# Silicide growth in a ramp: response to changes

**Model.** A Ni₂Si layer grows under diffusion control from $x=0$ at $T_0$, with ample Ni and Si.

- Convention: $d(x^2)/dt=K$, with $K=K_0e^{-E/kT}$.
- Ramp: $T=T_0+bt$, from 300 K to $T_f=$ 600 K at $b=$ 1 K/s.
- Assumed parameters: $K_0=$ 1 cm²/s, $E=$ 1.5 eV. All numbers below are the model's.

## Result

Since $dt=dT/b$, the substitution $s=E/kT$ gives, with $u=E/kT_f$ and $u_0=E/kT_0$,

$$x^2=\frac{K_0E}{bk}\int_u^{u_0}\frac{e^{-s}}{s^2}\,ds .$$

Use the identity

$$\frac{d}{ds}\left[-e^{-s}\left(\frac1{s^2}-\frac2{s^3}\right)\right]=e^{-s}\left(\frac1{s^2}-\frac6{s^4}\right).$$

Growth below $T_0$ is negligible here: extending the upper limit to infinity adds less than 6.3 × 10⁻¹⁴ of the leading term. Hence

$$x^2=\frac{K_0kT_f^2}{bE}\,e^{-E/kT_f}\left[1-\frac{2kT_f}{E}+r\right],\qquad 0<r<6\left(\frac{kT_f}{E}\right)^2 .$$

Here $u=$ 29.0, so $r<$ 0.0071. Dropping $r$ gives $x=$ 22.0 nm.

## Question

Predict the sign and size of each response, all else fixed:

1. $b\to4b$. What happens to $x$?
2. $T_f\to T_f+$ 10 K. What happens to $x$?
3. $E\to E+$ 0.05 eV. What happens to $x$?
4. $b\to4b$, but $x$ must stay the same. What happens to $T_f$?

## Reasoning

**1. Thinner.** Each temperature interval lasts a quarter as long, while $K(T)$ is unchanged. So $x^2$ falls to a quarter and $x$ to one half.

**2. Thicker.** The extra interval comes at the largest $K$. From $d(x^2)/dT_f=K(T_f)/b$,

$$\frac{d\ln x^2}{dT_f}\approx g=\frac{E}{kT_f^2}\,\frac{1}{1-2kT_f/E}.$$

Linear estimate: $x$ grows by the factor $e^{g\Delta T/2}=$ 1.30.

**3. Thinner.** $K$ is multiplied by $e^{-\Delta E/kT}$, which is at most $e^{-\Delta E/kT_f}$ during the ramp. So $x$ is multiplied by less than $e^{-\Delta E/2kT_f}=$ 0.617.

**4. Hotter.** The integral over temperature must be four times as large. Linear estimate: $\Delta T_f=(\ln4)/g=$ 26.7 K.

The slope $g$ falls with temperature for $E/kT_f>3$. The linear estimate is therefore too high in 2 and too low in 4.

## Calculation

Insert the changed values into the result without $r$. For change 4, solve

$$T^2e^{-E/kT}\left(1-\frac{2kT}{E}\right)=4\,T_f^2e^{-E/kT_f}\left(1-\frac{2kT_f}{E}\right)$$

for the new end temperature $T$.

| Change | Response | New value |
|---|---|---|
| 1. $4b$ | $x$ × 0.500 | $x=$ 11.0 nm |
| 2. $T_f+$ 10 K | $x$ × 1.29 | $x=$ 28.4 nm |
| 3. $E+$ 0.05 eV | $x$ × 0.607 | $x=$ 13.4 nm |
| 4. $4b$, same $x$ | $T_f$ + 28.1 K | $T_f=$ 628.1 K |

All four signs agree with the reasoning. Changes 1 and 4 are two views of one effect: faster heating costs thickness at a fixed end temperature, or end temperature at a fixed thickness.

Changes 1 and 4 can both be read from the thickness without $r$, plotted against the end temperature for the rates $b=$ 1 K/s and $4b$, with $K_0=$ 1 cm²/s and $E=$ 1.5 eV held fixed. At the original $T_f$ the curve for $4b$ lies at half the thickness, and it reaches the original thickness only at 628.1 K.

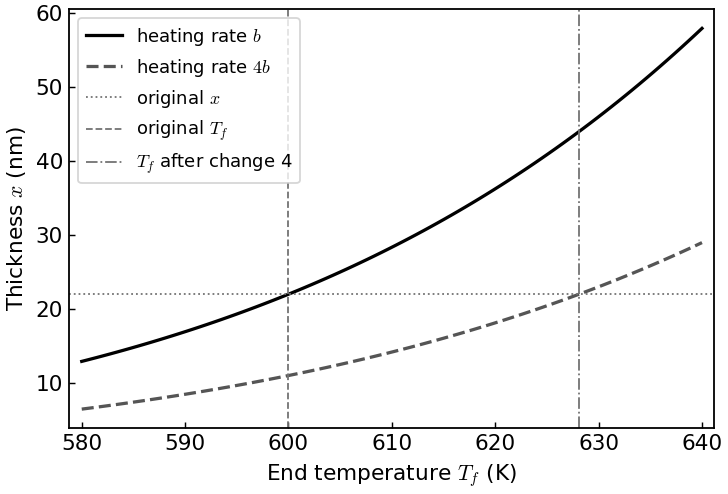

